## The path and its premises

**Student.** I want the free energy of a crystal with potential energy $U$. I can do the Gaussian integrals for a harmonic $U_0$. How does the second help with the first?

**Lecturer.** We join the two by a path along which the derivative of the free energy is an average. The premises come first.

1. The statistics are classical, with fixed temperature $T$, volume and number $N$ of atoms, and each atom is assigned to its own lattice site. I write $\beta=1/(k_BT)$.
2. $U$ and $U_0$ are real functions of the displacements $R$ on the same domain, and the kinetic energy is the same for both.
3. With $W=U-U_0$, the integrals $\int |W|^n e^{-\beta U_0}dR$ and $\int |W|^n e^{-\beta U}dR$ are finite for $n=0,1,2,3$.

The path is $U_\lambda=U_0+\lambda W$ with $0\le\lambda\le1$. Its free energy is

$$F(\lambda)=-\frac1\beta\ln\left(C Z_\lambda\right),\qquad Z_\lambda=\int e^{-\beta U_\lambda}dR .$$

The constant $C$ holds the momentum integrals and the factor $h^{-3N}$. It doesn't depend on $\lambda$, so it cancels in $\Delta F=F(1)-F(0)$.

**Student.** Your third premise speaks about the two ends. What protects me in the middle, where the potential is neither one nor the other?

**Lecturer.** The convexity of the exponential does. Since $U_\lambda=(1-\lambda)U_0+\lambda U$,

$$e^{-\beta U_\lambda}\le(1-\lambda)e^{-\beta U_0}+\lambda e^{-\beta U}\le e^{-\beta U_0}+e^{-\beta U}.$$

Multiply by $|W|^n$. The right side is then integrable for $n\le3$ and free of $\lambda$. By dominated convergence, $Z_\lambda$ may be differentiated three times under the integral, with one-sided derivatives at the ends, and the third derivative is continuous.

## The slope of the path

**Student.** Then differentiate.

**Lecturer.** Define $M_n=\int W^n e^{-\beta U_\lambda}dR$. Each derivative brings down a factor $-\beta W$, so $dM_n/d\lambda=-\beta M_{n+1}$ for $n\le2$. With $Z_\lambda=M_0$,

$$F'(\lambda)=-\frac1\beta\frac{M_0'}{M_0}=\frac{M_1}{M_0}=\langle W\rangle_\lambda .$$

The bracket is the canonical average with potential $U_\lambda$. Integration from 0 to 1 gives

$$\Delta F=\int_0^1\langle U-U_0\rangle_\lambda\,d\lambda .$$

**Student.** The average at $\lambda$ depends on $\lambda$ through the weight. Could it wander up and down?

**Lecturer.** Differentiate once more, by the quotient rule:

$$\frac{d\langle W\rangle_\lambda}{d\lambda}=-\beta\frac{M_2}{M_0}+\beta\frac{M_1^2}{M_0^2}=-\beta\left(\langle W^2\rangle_\lambda-\langle W\rangle_\lambda^2\right)=-\beta\,\mathrm{var}_\lambda(W)\le0 .$$

A variance is the mean of a square, so it can't be negative. The integrand never rises.

## Bounds from both ends

**Student.** So I get a bound from that sign alone?

**Lecturer.** You get two. A function that never rises on $[0,1]$ lies between its end values, and so does its integral over that unit interval:

$$\langle U-U_0\rangle_1\le\Delta F\le\langle U-U_0\rangle_0 .$$

These are the Gibbs–Bogoliubov bounds. The right one is an average over the harmonic ensemble. The left one is an average over the ensemble of $U$ itself.

**Student.** When do they close?

**Lecturer.** They close when the two end values agree. The integral of the variance over the path then vanishes. The variance is continuous and not negative, so it vanishes at every $\lambda$, and $W$ is constant apart from a set of measure zero. Conversely, a constant $W$ makes both bounds equal to that constant.

## What the trapezoid misses

**Student.** Suppose I have just the two end averages. I'd take their mean. What have I neglected?

**Lecturer.** Call that mean $\mathcal T=\tfrac12(\langle W\rangle_0+\langle W\rangle_1)$. We need the curvature of $f(\lambda)=\langle W\rangle_\lambda$. Write $m_n=M_n/M_0$, so that $m_n'=-\beta(m_{n+1}-m_nm_1)$. Then

$$\frac{d}{d\lambda}(m_2-m_1^2)=-\beta\left[m_3-m_2m_1-2m_1(m_2-m_1^2)\right]=-\beta\left(m_3-3m_1m_2+2m_1^3\right).$$

The last bracket is the third cumulant, $\kappa_3(\lambda)=\langle(W-\langle W\rangle_\lambda)^3\rangle_\lambda$. Since $f'=-\beta(m_2-m_1^2)$, we have $f''=\beta^2\kappa_3$.

Now integrate by parts twice. The factor $\lambda(1-\lambda)$ vanishes at both ends, so

$$\int_0^1\lambda(1-\lambda)f''d\lambda=-\int_0^1(1-2\lambda)f'd\lambda=f(0)+f(1)-2\int_0^1 f\,d\lambda .$$

Half of this is the trapezoid minus the integral:

$$\mathcal T-\Delta F=\frac{\beta^2}{2}\int_0^1\lambda(1-\lambda)\,\kappa_3(\lambda)\,d\lambda=\frac{\beta^2}{12}\,\kappa_3(\xi),\qquad 0\le\xi\le1 .$$

The last step is the mean value theorem for integrals. It applies because $\kappa_3$ is continuous, the weight $\lambda(1-\lambda)$ isn't negative, and $\int_0^1\lambda(1-\lambda)d\lambda=\tfrac16$.

**Student.** The error is given by a third cumulant. Is it also of third order in a small parameter? I see none in the formula.

**Lecturer.** Put one in. Let the target be $U_0+\varepsilon W$ with $0<\varepsilon\le1$. The perturbation is $\varepsilon W$, and its third cumulant carries $\varepsilon^3$. The ensemble at the point $\xi$ of the new path is the one at $\varepsilon\xi$ of the old path. Hence the error is $\varepsilon^3\beta^2\kappa_3(\varepsilon\xi)/12$. As $\varepsilon\to0$, continuity gives

$$\frac{\mathcal T-\Delta F}{\varepsilon^3}\to\frac{\beta^2\kappa_3(0)}{12}.$$

The first and second orders in $\varepsilon$ are thus contained in the trapezoid.

**Student.** Show me on something I can integrate by hand.

**Lecturer.** Take one coordinate in units with $\beta=1$, with $U_0=x^2/2$ and $W=x^2/2$. The target $U_0+\varepsilon W$ is a stiffer spring. A Gaussian integral gives $\Delta F=\tfrac12\ln(1+\varepsilon)$. The end averages of $\varepsilon W$ are $\varepsilon/2$ and $\varepsilon/[2(1+\varepsilon)]$. Expand both results:

$$\mathcal T=\frac\varepsilon2-\frac{\varepsilon^2}4+\frac{\varepsilon^3}4-\dots,\qquad \Delta F=\frac\varepsilon2-\frac{\varepsilon^2}4+\frac{\varepsilon^3}6-\dots$$

The difference starts with $\varepsilon^3/12$. The third derivative of $\tfrac12\ln(1+\varepsilon)$ at zero is 1, which is $\kappa_3(0)$, so the coefficient agrees.

**Student.** Why sample the target at all? I could expand about the reference and stop at second order.

**Lecturer.** Taylor's theorem for $F$ at $\lambda=0$ gives

$$\Delta F=\langle W\rangle_0-\frac\beta2\mathrm{var}_0(W)+\frac{\beta^2}{2}\int_0^1(1-\lambda)^2\kappa_3(\lambda)\,d\lambda .$$

Your truncation $\mathcal S=\langle W\rangle_0-\tfrac\beta2\mathrm{var}_0(W)$ also misses the third cumulant, but with a different weight. Nothing in the derivation keeps $\mathcal S$ between the two bounds. The trapezoid does lie between them, as the mean of the two.

## A model of bcc Ti

**Student.** Let's have a crystal, then: bcc titanium at 1400 K.

**Lecturer.** I take a model with Ti atoms of mass $m=$ 47.867 amu on bcc sites. Every Cartesian displacement $u$ of every atom moves independently in

$$V(u)=-\tfrac12Au^2+\tfrac14Bu^4 .$$

The parameters are assumed: $A=$ 1.0 eV/Å$^2$ and $B=$ 10 eV/Å$^4$. The sum of $V$ over the three directions is unchanged by permutations and sign changes of the axes, so it has cubic symmetry. Energies are counted from the static lattice with all atoms on their sites. The results belong to this model.

**Student.** The curvature at the site is $-A$, which is negative. Your harmonic reference would be an upside-down parabola.

**Lecturer.** That choice would make $Z_0$ diverge, and premise 3 would fail. So I use an effective reference $V_0=\tfrac12Ku^2$ with $K>0$, and let the upper bound select $K$. Premise 3 holds for every such $K$: $W$ is a polynomial, one end weight is Gaussian, and the other decays as the exponential of $-\beta Bu^4/4$ at large $u$.

For one coordinate, the momentum and position integrals divided by $h$ give

$$\frac1h\sqrt{\frac{2\pi m}{\beta}}\sqrt{\frac{2\pi}{\beta K}}=\frac{1}{\beta\hbar\omega},\qquad \omega=\sqrt{K/m},$$

so the reference free energy is $k_BT\ln(\beta\hbar\omega)$. In the reference, $\langle u^2\rangle_0=\sigma^2=k_BT/K$ and $\langle u^4\rangle_0=3\sigma^4$. The upper bound on the free energy of one coordinate is therefore

$$\Phi(K)=k_BT\ln(\beta\hbar\omega)-\frac{A k_BT}{2K}+\frac{3B(k_BT)^2}{4K^2}-\frac{k_BT}2 .$$

Its derivative is

$$\Phi'(K)=\frac{k_BT}{2K^3}\left(K^2+AK-3Bk_BT\right).$$

The bracket has one positive root, where it changes from negative to positive. That root is the minimum:

$$K=\tfrac12\left(-A+\sqrt{A^2+12Bk_BT}\right).$$

Here $K=$ 1.47 eV/Å$^2$ and $\sigma=$ 0.287 Å.

**Student.** Now the perturbation. I see a quadratic and a quartic piece with several constants.

**Lecturer.** One constant is enough. Set $u=\sigma x$ and $g=\beta B\sigma^4$. The condition for $K$ reads $A+K=3B\sigma^2$, so $\beta(A+K)\sigma^2=3g$. For one coordinate,

$$w=\beta(V-V_0)=\frac g4\left(x^4-6x^2\right)=\frac g4\,(P-3),\qquad P=x^4-6x^2+3 .$$

The value is $g=$ 0.561. At $\lambda=0$ the weight is the unit Gaussian $\varphi(x)$, and four derivatives give $\varphi''''=P\varphi$. Four integrations by parts then yield $\langle Pq\rangle_0=\langle q''''\rangle_0$ for any polynomial $q$. Use this three times.

- With $q=1$: $\langle P\rangle_0=0$, so $\langle w\rangle_0=-3g/4$.
- With $q=P$: $\langle P^2\rangle_0=4!$, so $\mathrm{var}_0(w)=3g^2/2$.
- With $q=P^2$: $(P^2)''''=2PP''''+8P'P'''+6(P'')^2$. The first term averages to zero because $P''''$ is constant. The second is proportional to $x^4-3x^2$, which also averages to zero. The third is $6\cdot12^2(x^2-1)^2$, and $\langle(x^2-1)^2\rangle_0=2$. Hence $\langle P^3\rangle_0=12^3$ and $\kappa_3(0)=(3g)^3$ for $w$.

**Student.** And the whole crystal? The variance grows with the number of atoms.

**Lecturer.** So does $\Delta F$. At every $\lambda$ the weight factorises over the coordinates, so $\ln Z_\lambda$ is a sum of equal terms, and so are all its derivatives. Each atom contributes three coordinates. Means, bounds, trapezoid and error per atom are $3k_BT$ times the values for one $w$.

At $\lambda=1$ I integrate numerically:

$$\langle w\rangle_1=\frac{\int w\,e^{-x^2/2-w}dx}{\int e^{-x^2/2-w}dx},\qquad \beta\Delta F_{\text{coordinate}}=-\ln\frac{\int e^{-x^2/2-w}dx}{\sqrt{2\pi}} .$$

The second formula gives $\Delta F$ without any integration over $\lambda$, so it can judge the trapezoid.

| Quantity per atom | Value in meV |
|---|---|
| Second-order truncation $\mathcal S$ | -237.5 |
| Lower bound $\langle W\rangle_1$ | -233.6 |
| $\Delta F$ from the ratio of integrals | -196.3 |
| Trapezoid $\mathcal T$ | -192.9 |
| Upper bound $\langle W\rangle_0$ | -152.2 |

**Student.** My truncation falls below the lower bound!

**Lecturer.** Yes, so the bounds alone rule it out as the value of $\Delta F$. The trapezoid lies above $\Delta F$ by 3.4 meV per atom.

**Student.** Could I have predicted that error from the reference, as $\beta^2\kappa_3(0)/12$?

**Lecturer.** That would give 143 meV per atom, more than ten times the actual error. The formula asks for $\kappa_3$ at some $\xi$ on the path, and here $\kappa_3$ changes strongly: for one $w$ it is 4.76 at $\lambda=0$ and 0.015 at $\lambda=1$. The limit $\varepsilon\to0$ doesn't describe this perturbation at full strength.

Why does the trapezoid come so much closer to $\Delta F$ than the second-order truncation? The plot shows $\langle W\rangle_\lambda$ per atom along the path at 1400 K, with $A=$ 1.0 eV/Å$^2$ and $B=$ 10 eV/Å$^4$, together with the chord and the initial tangent, whose integrals over $\lambda$ are $\mathcal T$ and $\mathcal S$. The average starts along the tangent but soon falls less steeply and stays near the chord, while the tangent runs on far below both.

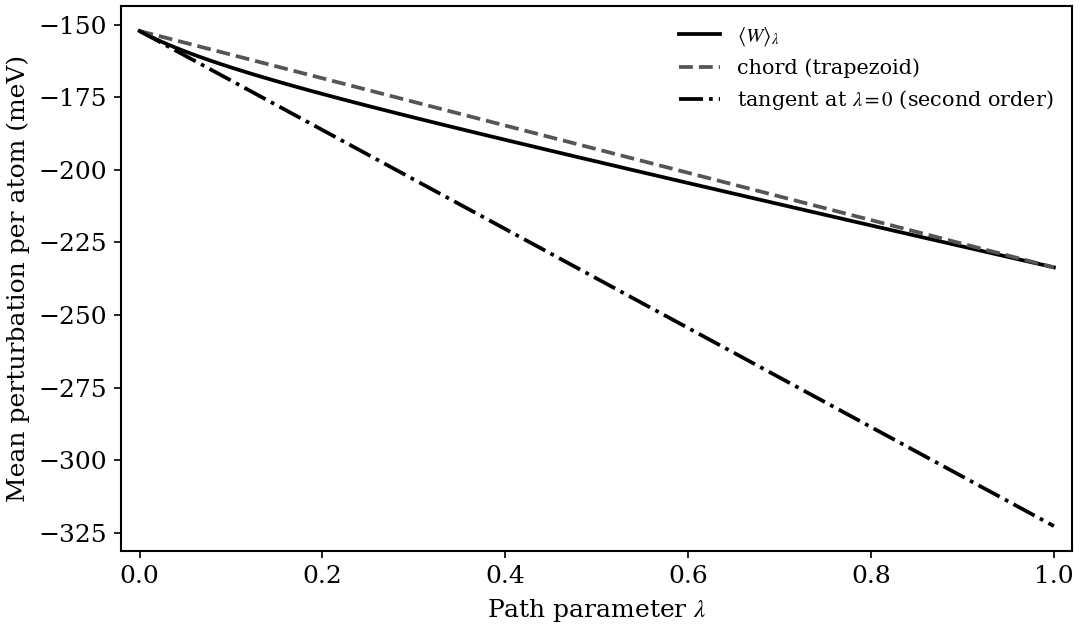

**Student.** And the free energy itself?

**Lecturer.** Add the reference. With three coordinates per atom, $F_0=3k_BT\ln(\beta\hbar\omega)=$ -0.856 eV. Then $F_0+\Delta F=$ -1.053 eV per atom for the model crystal at 1400 K. The two Gibbs–Bogoliubov bounds place it between -1.090 eV and -1.009 eV.